\section*{Classical scaling of the three-phonon conductivity}

\subsection*{Statement}

Let a crystal have masses $M_i$, harmonic force constants $\Phi_{ij}$ and cubic force constants $\Psi_{ijk}$. In the classical limit of the linearised Peierls--Boltzmann equation with three-phonon scattering, its lattice thermal conductivity along $x$ is
\begin{equation}
\kappa=\frac{4}{\pi\Omega T}\,\xi\cdot B^{-1}\xi ,\qquad \xi_\lambda=\frac{v_\lambda}{\omega_\lambda}.
\label{main}
\end{equation}
Here $\Omega$ is the crystal volume, $\omega_\lambda$ and $v_\lambda$ are the frequency and the $x$ component of the group velocity of mode $\lambda$, and $B$ is the temperature-independent operator defined in \eqref{B}. Hence $\kappa\propto 1/T$. If all masses are multiplied by $m$, all harmonic constants by $a$ and all cubic constants by $b$, then at the same temperature
\begin{equation}
\kappa\;\longrightarrow\; a^{7/2}\,b^{-2}\,m^{-1/2}\,\kappa .
\label{scaling}
\end{equation}
Four-phonon scattering by quartic force constants adds to $1/\kappa$ a term whose leading part, to first order in the four-phonon rates, is proportional to $T^2$ and not negative.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The potential energy is $\frac12\sum\Phi_{ij}u_iu_j+\frac16\sum\Psi_{ijk}u_iu_ju_k$, where $i$ labels an atom and a Cartesian direction. Force constants, masses and lattice geometry do not depend on $T$, and the geometry is kept when $a$, $b$ and $m$ are varied.
\item The crystal is infinite and free of defects. Sums over wave vectors stand for the limit of many cells, in which delta functions are evaluated under an integral. The uniform translations, with $\omega=0$, are left out.
\item Transition rates follow from Fermi's golden rule at first order in $\Psi$. The temperature gradient is uniform, and the response is steady and linear in it.
\item The classical limit is $k_BT\gg\hbar\omega_{\max}$, with $\omega_{\max}$ the highest mode frequency. Each occupation factor is replaced by its leading term.
\item The transport equation has a solution with finite conductivity. The notation $X\cdot A^{-1}X$ means $X\cdot g$, where $Ag=X$.
\end{enumerate}

A mode $\lambda=(\mathbf q,s)$ has the partner $\bar\lambda=(-\mathbf q,s)$ with the same frequency and opposite velocity. The dot denotes a sum over modes.

\subsection*{Proof}

\paragraph{1. Three-phonon rate.}
Let $w_{i\lambda}$ be the orthonormal eigenvectors of the dynamical matrix $D_{ij}=\Phi_{ij}/\sqrt{M_iM_j}$, with eigenvalues $\omega_\lambda^2$ and phases chosen so that $w_{i\bar\lambda}=w_{i\lambda}^*$. The displacement is
\begin{equation}
u_i=\sum_\lambda\sqrt{\frac{\hbar}{2M_i\omega_\lambda}}\;w_{i\lambda}\,(a_\lambda+a^\dagger_{\bar\lambda}).
\end{equation}
Inserted into the cubic energy, it produces the coefficients
\begin{equation}
Y_{\lambda\lambda'\lambda''}=\sum_{ijk}\frac{\Psi_{ijk}\,w_{i\lambda}w_{j\lambda'}w_{k\lambda''}}{\sqrt{M_iM_jM_k}} .
\label{Y}
\end{equation}
Consider an event that absorbs $\lambda$ and $\lambda'$ and emits $\lambda''$. The three modes can be assigned to the three displacements in six ways, which cancels the factor $\frac16$. The matrix element therefore has the modulus
\begin{equation}
\left(\frac{\hbar}{2}\right)^{3/2}\frac{|Y_{\lambda\lambda'\bar\lambda''}|}{\sqrt{\omega\omega'\omega''}}\,\sqrt{n\,n'(n''+1)} ,
\end{equation}
where primes on $\omega$ and $n$ refer to the corresponding modes. Terms with $\lambda=\lambda'$ have zero weight in the integral over wave vectors. The golden rule, with $\delta(\hbar\omega)=\delta(\omega)/\hbar$, gives the forward rate $W\,nn'(n''+1)$, where
\begin{equation}
W=\frac{\pi\hbar}{4}\,\frac{|Y_{\lambda\lambda'\bar\lambda''}|^2}{\omega\omega'\omega''}\;\delta(\omega+\omega'-\omega'') .
\label{W}
\end{equation}
The reverse event has the same squared coupling, so the net forward rate is
\begin{equation}
R=W\left[nn'(n''+1)-(n+1)(n'+1)n''\right].
\end{equation}

\paragraph{2. Linearisation.}
Let $n^0=1/(e^{\hbar\omega/k_BT}-1)$ and write $n=n^0+n^0(n^0+1)f$. The ratio $\rho=n/(n+1)$ obeys $d\ln\rho=dn/[n(n+1)]$, so that to first order $\rho=e^{-\hbar\omega/k_BT}(1+f)$. Since
\begin{equation}
R=W(n+1)(n'+1)(n''+1)\,(\rho\rho'-\rho'')
\end{equation}
and the equilibrium values satisfy $\rho\rho'=\rho''$ when energy is conserved, the first-order rate is
\begin{equation}
R=P\,(f+f'-f''),\qquad P=W\,n^0n^{0\prime}(n^{0\prime\prime}+1).
\label{P}
\end{equation}
For an arbitrary weight $h_\lambda$, each net event lowers $\sum_\lambda h_\lambda n_\lambda$ by $h+h'-h''$. The collision term is therefore $-Af$, where $A$ is defined by
\begin{equation}
h\cdot Af=\frac12\sum_{\lambda\lambda'\lambda''}P\,(h+h'-h'')(f+f'-f'') .
\label{A}
\end{equation}
The factor $\frac12$ prevents the pair $\lambda,\lambda'$ from being counted twice. Equation \eqref{A} shows that $A$ is symmetric and that $f\cdot Af\ge0$.

\paragraph{3. Conductivity.}
In the steady state, drift balances collisions:
\begin{equation}
X_\lambda\frac{dT}{dx}=-(Af)_\lambda,\qquad
X_\lambda=v_\lambda\frac{\partial n^0_\lambda}{\partial T}
=\frac{\hbar\omega_\lambda v_\lambda}{k_BT^2}\,n^0_\lambda(n^0_\lambda+1).
\label{X}
\end{equation}
Put $f=-g\,dT/dx$, which gives $Ag=X$. The equilibrium part of the heat current vanishes, because the contributions of $\lambda$ and $\bar\lambda$ cancel. The remainder is
\begin{equation}
j=\frac1\Omega\sum_\lambda\hbar\omega_\lambda v_\lambda n^0_\lambda(n^0_\lambda+1)f_\lambda
=-\frac{k_BT^2}{\Omega}\,(X\cdot g)\,\frac{dT}{dx} .
\end{equation}
Fourier's law $j=-\kappa\,dT/dx$ then yields
\begin{equation}
\kappa=\frac{k_BT^2}{\Omega}\,X\cdot A^{-1}X .
\label{kappa}
\end{equation}
This value is unique. Two solutions differ by some $z$ with $Az=0$, and the symmetry of $A$ gives $X\cdot z=g\cdot Az=0$.

\paragraph{4. Classical limit.}
For $k_BT\gg\hbar\omega$, both $n^0$ and $n^0+1$ have the leading term $k_BT/\hbar\omega$. Equations \eqref{X} and \eqref{P} become
\begin{equation}
X_\lambda=\frac{k_B}{\hbar}\,\xi_\lambda,\qquad
P=\frac{\pi k_B^3T^3}{4\hbar^2}\,\frac{|Y_{\lambda\lambda'\bar\lambda''}|^2}{(\omega\omega'\omega'')^2}\,\delta(\omega+\omega'-\omega'') .
\label{classical}
\end{equation}
Thus $X$ is independent of $T$ and $A$ is proportional to $T^3$. Define $B$ by
\begin{equation}
h\cdot Bf=\frac12\sum_{\lambda\lambda'\lambda''}\frac{|Y_{\lambda\lambda'\bar\lambda''}|^2}{(\omega\omega'\omega'')^2}\,\delta(\omega+\omega'-\omega'')\,(h+h'-h'')(f+f'-f'') ,
\label{B}
\end{equation}
so that $A=(\pi k_B^3T^3/4\hbar^2)B$. Substitution in \eqref{kappa} gives
\begin{equation}
\kappa=\frac{k_BT^2}{\Omega}\cdot\frac{k_B^2}{\hbar^2}\cdot\frac{4\hbar^2}{\pi k_B^3T^3}\;\xi\cdot B^{-1}\xi .
\end{equation}
The constants $k_B$ and $\hbar$ cancel, and \eqref{main} follows. No relaxation-time approximation has entered: $B$ contains the terms that couple different modes.

\paragraph{5. Scaling of the constants.}
The change of masses and harmonic constants turns $D$ into $(a/m)D$. The eigenvectors can be kept, and every frequency is multiplied by $\sigma=(a/m)^{1/2}$. Because the geometry and the wave vectors are unchanged, the group velocities are also multiplied by $\sigma$. Consequently
\begin{equation}
\xi_\lambda=\frac{v_\lambda}{\omega_\lambda}\;\longrightarrow\;\xi_\lambda .
\end{equation}
Equation \eqref{Y} gives $Y\to b\,m^{-3/2}\,Y$. In \eqref{B} the squared product of frequencies contributes $\sigma^{-6}$, and the identity $\delta(\sigma x)=\delta(x)/\sigma$ contributes $\sigma^{-1}$. Together,
\begin{equation}
B\;\longrightarrow\; b^2m^{-3}\left(\frac am\right)^{-7/2}B
=b^2a^{-7/2}m^{1/2}\,B .
\end{equation}
The inverse of this factor multiplies $\kappa$ in \eqref{main}, which proves \eqref{scaling}. It also follows that $\kappa$ is unchanged at fixed masses when $b=a^{7/4}$.

\paragraph{6. Four-phonon term.}
Add quartic force constants, independent of $T$, and treat them at first order in the golden rule. A four-phonon event carries a factor $n$ for each absorbed phonon and $n+1$ for each emitted one. The linearisation of step 2 applies with four ratios $\rho$ in place of three. It gives a symmetric operator with a non-negative quadratic form, whose four occupation factors make it proportional to $T^4$ in the classical limit. Three- and four-phonon events lead to different final states, so their rates add. With temperature-independent $C_3$ and $C_4$,
\begin{equation}
A=T^3\,(C_3+\eta\,T\,C_4) ,
\end{equation}
where $\eta$ marks the strength of the four-phonon rates and is finally set to 1.

Let $C_3g_0=X$ and $(C_3+\eta TC_4)g_\eta=X$, and define $K=X\cdot g_0$ and $Q=g_0\cdot C_4g_0\ge0$. Equation \eqref{kappa} reads $1/\kappa=\Omega T/(k_B\,X\cdot g_\eta)$. The symmetry of $C_3$ gives
\begin{equation}
X\cdot g_\eta=g_0\cdot C_3g_\eta=K-\eta T\,g_0\cdot C_4g_\eta .
\end{equation}
If $g_0\cdot C_4g_\eta$ tends to $Q$ as $\eta\to0$, then to first order in $\eta$
\begin{equation}
\frac1\kappa=\frac{\Omega}{k_BK}\,T+\eta\,\frac{\Omega Q}{k_BK^2}\,T^2 .
\label{four}
\end{equation}
The first term is the three-phonon resistivity, and the second is the stated addition.

For $\eta=1$ the sum in \eqref{four} is also an upper bound, without any assumption of weak four-phonon scattering. The Cauchy--Schwarz inequality for the form $C_3+TC_4$ gives
\begin{equation}
K^2=\left[g_1\cdot(C_3+TC_4)g_0\right]^2\le(X\cdot g_1)(K+TQ) ,
\end{equation}
hence $1/(X\cdot g_1)\le(K+TQ)/K^2$. The same inequality for $C_3$ gives
\begin{equation}
(X\cdot g_1)^2=(g_0\cdot C_3g_1)^2\le K\,(g_1\cdot C_3g_1)\le K\,(X\cdot g_1) ,
\end{equation}
hence $X\cdot g_1\le K$. Therefore
\begin{equation}
\frac{\Omega}{k_BK}\,T\;\le\;\frac1\kappa\;\le\;\frac{\Omega}{k_BK}\,T+\frac{\Omega Q}{k_BK^2}\,T^2 .
\end{equation}

\subsection*{Illustration: two sets of force constants for silicon}

Take two model sets of force constants for silicon, labelled LDA (local-density approximation) and GGA (generalised gradient approximation). They share masses and geometry, so $m=1$. It is assumed that those GGA constants which differ from the LDA ones are all lower by 5 per cent, which gives a factor of 0.950. The LDA set is assigned an assumed conductivity of 25 W\,m$^{-1}$\,K$^{-1}$ at 1300 K, and both sets are treated with the classical three-phonon equation.

Equation \eqref{scaling} gives the GGA conductivity for three choices of the constants that are lowered:

\begin{center}
\begin{tabular}{lcc}
Constants lowered & $\kappa_{\rm GGA}/\kappa_{\rm LDA}$ & $\kappa_{\rm GGA}$ (W\,m$^{-1}$\,K$^{-1}$)\\
\hline
harmonic & 0.836 & 20.9\\
harmonic and cubic & 0.926 & 23.1\\
cubic & 1.11 & 27.7
\end{tabular}
\end{center}

Softer harmonic constants lower the conductivity, and weaker cubic constants raise it. When both are lowered by the same factor, the harmonic effect prevails, because the net power of that factor is $7/2-2=3/2$. With the harmonic constants lowered as above, the two sets would have equal conductivities if the cubic constants were lowered by 8.59 per cent.

How does the conductivity ratio depend on the amount by which the force constants are lowered? The plot shows $\kappa_{\rm GGA}/\kappa_{\rm LDA}$ from \eqref{scaling} for the three choices in the table, with the masses and the temperature the same in both sets. The ratio rises when only the cubic constants are lowered and falls in the other two cases, most steeply when only the harmonic constants are lowered.

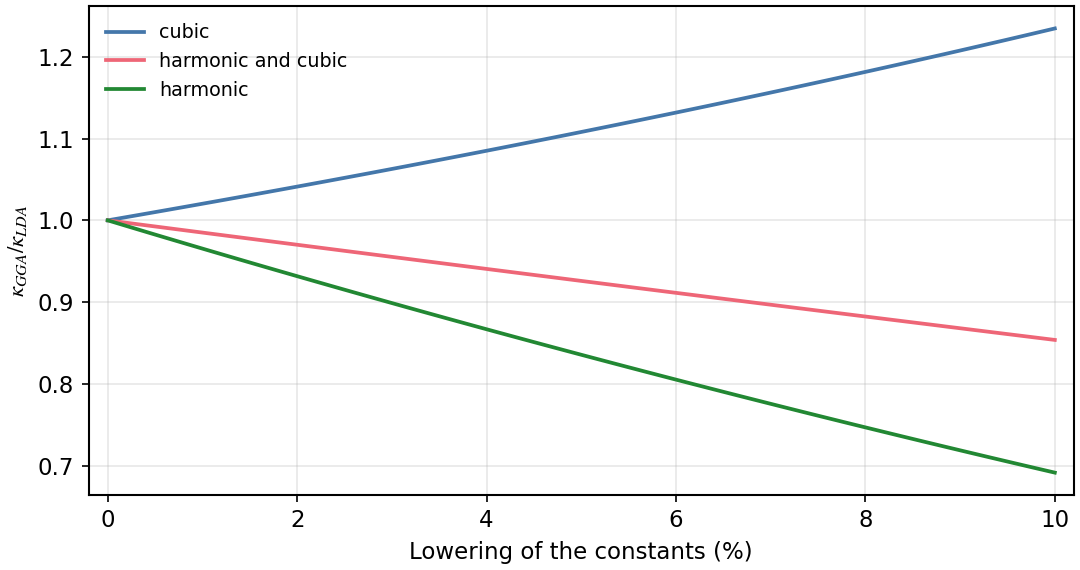

The classical replacement of $X$ can be checked for one mode. With $x=\hbar\omega/k_BT$, equations \eqref{X} and \eqref{classical} give the ratio of the quantum to the classical drive as
\begin{equation}
\frac{X}{X_{\rm classical}}=x^2n^0(n^0+1)=\left[\frac{x/2}{\sinh(x/2)}\right]^2 .
\end{equation}
For the compiled transverse optical frequency of silicon, 517 cm$^{-1}$ at 300 K (Ioffe Institute), $x$ equals 0.572 at 1300 K and the ratio is 0.973.